Transverse magnetic focusing: from the electron orbit to the collector peaks

Setup and premises

A two-dimensional conductor fills the half-plane y > 0 and has a straight edge along the x axis. An injector at x = 0 feeds in a small current I. A collector centred at x = L > 0 on the same edge draws no net current, and its voltage is recorded. The magnetic field is uniform and equal to −B ẑ, with B > 0 unless stated otherwise. The electron charge is −e with e > 0, and l² = ħ/(eB).

The results hold under four premises.

(P1) Electrons are independent wave packets in a band ε(k), with velocity v = (1/ħ)∇ε, and ħ dk/dt equals the Lorentz force. A full orbit encloses many flux quanta 2πħ/e. The model contains no anomalous velocity, Zeeman splitting or interference between paths.

(P2) The temperature is zero and the current is carried at the Fermi energy. The Fermi contour is smooth, closed and convex, with nonzero curvature. Unless stated otherwise, ε increases outward across it.

(P3) There is no scattering in the interior. Reflection at the edge is specular: it conserves ε and k_x and leaves the electron on the same contour.

(P4) The injector is a classical point source that fills all outgoing states in a narrow energy window equally. The collector absorbs every electron that reaches it, and those that miss it drain into a distant grounded contact.

Problem 1. The orbit in real space

Show that the real-space orbit is a rotated and scaled copy of the Fermi contour. Find its radius for a circular contour of radius k_F.

Solution. The Lorentz force is −e v × (−B ẑ) = eB v × ẑ, so

  ħ dk_x/dt = eB v_y,   ħ dk_y/dt = −eB v_x.   (1)

The energy changes at the rate v · ħ dk/dt = eB(v_x v_y − v_y v_x) = 0, so k stays on the Fermi contour. Since v = dr/dt, integrating (1) between any two times gives

  Δx = −l² Δk_y,   Δy = l² Δk_x.   (2)

The map (Δk_x, Δk_y) → (−Δk_y, Δk_x) is a counterclockwise rotation by 90°, seen from +z. The real-space orbit is therefore the Fermi contour rotated by 90° and scaled by ħ/(eB). A circular contour gives a circle of radius

  r_c = l² k_F = ħk_F/(eB).   (3)

The speed along the contour has dropped out of (2) and (3).

Problem 2. Skipping along the edge

An electron leaves the injector with k_x = q. Find the position of its j-th landing on the edge.

Solution. The line k_x = q cuts the convex contour at an upper point k_y = k₊(q) and a lower point k_y = k₋(q). Call the length of this chord

  D(q) = k₊(q) − k₋(q).

The velocity points along the outward normal of the contour, so v_y > 0 at the upper point and v_y < 0 at the lower one. The electron thus starts at k₊. By (2) its distance from the edge is y = l²(k_x − q), and it lands when k_x returns to q, which happens at k₋. Then Δk_y = −D(q), and the hop has the length

  s(q) = l² D(q),

directed towards the collector. Specular reflection keeps q and the energy, so it takes the electron from k₋ back to k₊. Each hop repeats the first, and the j-th landing, which follows j − 1 reflections, is at

  x_j = j l² D(q).   (4)

The chord that fixes the distance along the edge runs perpendicular to the edge.

Problem 3. Focusing by a circular contour

Find the distribution of the j-th landing point for a circular contour, and the fields at which it is singular at the collector.

Solution. The states in an element dk_x dk_y carry a flux away from the edge proportional to v_y dk_x dk_y. At fixed k_x we have dε = ħv_y dk_y, so this flux is proportional to dk_x dε. By (P4) the injected current is therefore distributed uniformly in q, whatever the shape of the contour.

For the circle, q runs from −k_F to k_F and D(q) = 2√(k_F² − q²). Writing q = k_F sin θ, with θ the launch angle from the edge normal, gives

  s = s₀ cos θ,   s₀ = 2r_c.

A hop is longer than a given s when |q| < k_F √(1 − s²/s₀²). The fraction of the current with such hops is S(s/s₀), where

  S(u) = √(1 − u²) for 0 ≤ u ≤ 1,   S(u) = 0 for u > 1.

The j-th landing lies beyond x for a fraction S(x/X_j), with X_j = 2j r_c. Its probability density is minus the derivative of this fraction with respect to x:

  p_j(x) = x/[X_j √(X_j² − x²)],   0 < x < X_j.   (5)

The density diverges at X_j because s is stationary at θ = 0: electrons launched near the normal land at the same point to first order in θ. This focus lies on the collector when 2j r_c = L. With (3),

  B_j = 2jħk_F/(eL),   j = 1, 2, 3, …   (6)

The fields are equally spaced, and the j-th focus forms after j − 1 specular reflections.

Problem 4. From the focus to a voltage peak

Let the collector have a width w < L and extend from a = L − w/2 to b = L + w/2. Find the collected fraction T of the current, and show that the collector voltage peaks at the fields (6) as w/L → 0.

Solution. The collector receives the current TI and returns a current GV_c to the sheet, where G is its conductance, taken to be independent of B. Zero net current gives V_c = TI/G, so the voltage follows T.

An electron is absorbed at its m-th landing if (m − 1)s ≤ a ≤ ms ≤ b. Let M be the integer part of b/w. For m ≤ M the first inequality follows from the last, because (m − 1)s ≤ b − b/m ≤ b − w = a. The fraction absorbed at that landing is then

  T_m = S(a/X_m) − S(b/X_m).

Electrons that need more than M hops to reach a have s < a/M < w. They cannot step over the collector, so all of them are absorbed. Adding the two groups,

  T = 1 − S(a/X_M) + Σ T_m,   m = 1, …, M.   (7)

Consider one term T_j as a function of X_j. It vanishes for X_j ≤ a and rises for a < X_j < b. For X_j > b,

  X_j dT_j/dX_j = f(a/X_j) − f(b/X_j),   f(u) = u²/√(1 − u²),

which is negative because f increases with u. The maximum is therefore at X_j = b. Using b² − a² = 2Lw, its field and height are

  B_j′ = B_j L/b,   T_max = √(1 − a²/b²) = √(2Lw)/b.   (8)

At this field the terms with m < j vanish. Each term with m > j equals (w/L) f(j/m) to first order in w/L, and these terms have a convergent sum because they fall as 1/m². The remaining part of (7), 1 − S(a/X_M), is of second order. A peak of height √(2w/L) thus stands on a background of order w/L. As w/L → 0 at fixed j, the peak dominates and B_j′ tends to B_j.

Problem 5. A general Fermi contour

Find the replacement for 2k_F in (6). For an ellipse, compare it with the overall width of the contour perpendicular to the edge.

Solution. By (P2), k₊″ < 0 and k₋″ > 0, so D″ < 0. The chord vanishes at both ends of the range of q, whose length we call Q. It therefore has a single maximum D₀, at some q₀, and near it

  D(q) ≈ D₀ − κ(q − q₀)²/2,   κ > 0.

By (4) the farthest landing is now at X_j = j l² D₀. Since q is uniformly distributed, the fraction landing beyond a point x just short of X_j is (2/Q)√[2(X_j − x)/(κ j l²)]. Differentiating gives, to leading order in X_j − x,

  p_j(x) ≈ (1/Q) √{2/[κ j l² (X_j − x)]}.   (9)

This is the same inverse-square-root singularity as in (5), and it again sends a fraction proportional to √w into a narrow collector. Setting X_j = L gives the general focusing condition

  B_j = jħD₀/(eL),   (10)

where D₀ is the extremal chord perpendicular to the edge. For the circle D₀ = 2k_F, which recovers (6).

Now take the ellipse αk_x² + 2βk_x k_y + γk_y² = 1, with α, γ > 0 and αγ > β². Solving for k_y at k_x = q gives

  D(q) = (2/γ)√[γ − (αγ − β²)q²],   D₀ = 2/√γ.

Real solutions for k_x exist when k_y² ≤ α/(αγ − β²), so the overall width along k_y is W = 2√[α/(αγ − β²)]. Hence

  W/D₀ = 1/√[1 − β²/(αγ)].

The two lengths agree for β = 0, when a principal axis lies along the edge. For an axis ratio of 2 with the axes at 45° to the edge, α = γ and |β|/α = 3/5, so W/D₀ = 5/4. Using the overall width in (10) would overestimate each focusing field by that factor.

Problem 6. A model of monolayer graphene on hBN

Model the sheet by four identical cones (two spins, two valleys) with ε = ±ħv₀|k|, where k is measured from the centre of each cone and the assumed speed is v₀ = 10⁶ m/s. By (P3) the edge does not mix valleys. The hBN enters as a gate dielectric of assumed thickness t = 30 nm and assumed relative permittivity ε_r = 3.5, and it adds no periodic potential. All numbers below belong to this model.

Take an electron density n = 10¹² cm⁻², a spacing L = 1500 nm and a collector width w = 100 nm. Find (a) the Fermi wave number and the gate voltage, (b) the first four focusing fields and the collected fractions, and (c) the fields for holes of the same density.

Solution. (a) Each cone holds πk_F²/(2π)² electrons per unit area, so n = k_F²/π. This gives

  k_F = √(πn) = 0.177 nm⁻¹,   E_F = ħv₀k_F = 117 meV.

The gate voltage, measured from charge neutrality, is the drop across the dielectric plus the shift of the Fermi level:

  V_g = ent/(ε_r ε₀) + E_F/e = 1.67 V.

(b) All four contours are circles of the same radius, so (6) becomes

  B_j = 2jħ√(πn)/(eL) = j × 155.6 mT.   (11)

At a given density these fields are independent of v₀, and quadrupling the density doubles them. In (7) we have M = 15, and (8) gives T_max = 0.353. The table lists the full sum (7) at B_j′, together with its values T₋ and T₊ at the fields (1 − δ)B_j′ and (1 + δ)B_j′, for δ = 0.01.

  j | B_j (mT) | B_j′ (mT) | T₋ | T at B_j′ | T₊
  1 | 155.6 | 150.5 | 0.276 | 0.394 | 0.369
  2 | 311.1 | 301.1 | 0.337 | 0.456 | 0.433
  3 | 466.7 | 451.6 | 0.399 | 0.521 | 0.499
  4 | 622.2 | 602.1 | 0.460 | 0.584 | 0.564

In each row the middle fraction is the largest, so the collector voltage has a peak between the two neighbouring fields. Since T_max is the same for each j, the growth down the middle column comes from electrons that arrive after more than j hops.

Each peak is a cusp at B_j′, below the point-collector field B_j, as the figure shows by plotting the full sum (7) against B/B_j′ for the first four peaks, with L = 1500 nm and w = 100 nm. On this scale the single term T_j is the same curve for every j, with height T_max = 0.353. The later landings add a background that grows with j.

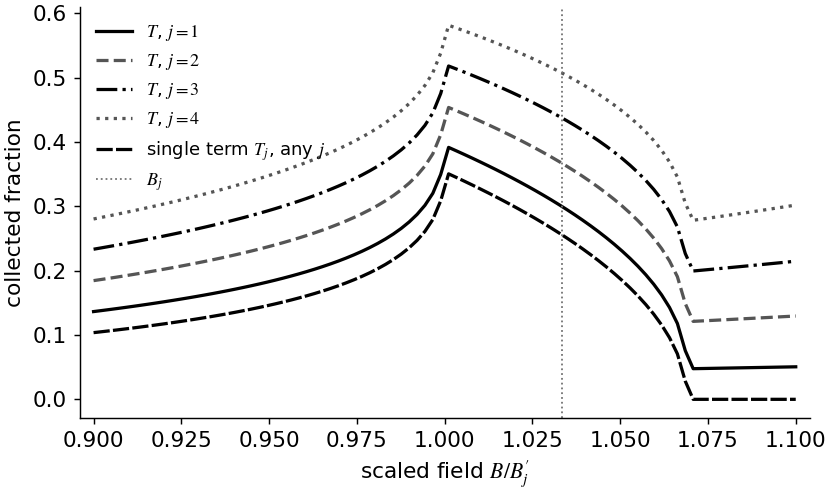

At B_j the radius is r_c = L/(2j). A full orbit then encloses πr_c²B_j/(2πħ/e) = k_F L/(4j) flux quanta, the number that (P1) requires to be large. It is 66.5 for j = 1 and 16.6 for j = 4. The focused trajectory consists of j semicircles of total length jπr_c = πL/2 = 2356 nm, so (P3) has to hold over the same distance for each peak.

(c) With the Fermi level in the lower cone, k_F is unchanged but ε decreases outward. The velocity points inward, so an electron starts at k₋ and lands at k₊. Equation (2) now gives Δx = −l²D, which is directed towards the collector when B < 0. The peaks for holes therefore lie at −B_j: the sign of the focusing field gives the carrier type, and its size gives the density.

Problem 7. Distorted contours in the graphene model

Replace the circles of Problem 6 by the contours

  k(φ) = k₀[1 ± η cos 3(φ − φ₀)],

with an assumed distortion η = 0.05. The angle φ is measured from the k_x axis, and the two signs belong to the two valleys. At the same electron density, find the focusing fields for the orientations φ₀ = π/6 and φ₀ = 0.

Solution. The curvature has the sign of k² + 2k′² − kk″, where primes denote derivatives with respect to φ. With C = ±cos 3(φ − φ₀), this expression equals

  k₀²[(1 + ηC)(1 + 10ηC) + 18η²(1 − C²)].

It is positive for η < 1/10, so (P2) holds and (10) applies. Each contour encloses the area πk₀²(1 + η²/2), and keeping the density fixed requires k₀ = k_F/√(1 + η²/2).

The two contours are images of each other under k → −k. Their longest chords perpendicular to the edge are therefore equal, and both valleys focus at the same fields.

For φ₀ = π/6 the contour is symmetric under k_x → −k_x, so the longest chord lies at q = 0. The distortions at its two ends cancel, leaving D₀ = 2k₀ and

  B_j = j × 155.5 mT.

For φ₀ = 0 the contour is symmetric under k_y → −k_y. With the upper sign, the chord through the point at angle φ is 2k₀(1 + η cos 3φ) sin φ. It is stationary where

  (1 + η cos 3φ) cos φ = 3η sin 3φ sin φ.

The root between 0 and π is φ = 1.705 rad, which gives D₀ = 1.010 × 2k₀ and

  B_j = j × 157.1 mT.

In both orientations the peaks remain equally spaced. At the same density, turning the contours from φ₀ = π/6 to φ₀ = 0 relative to the edge raises each focusing field of the model by 1.0 %.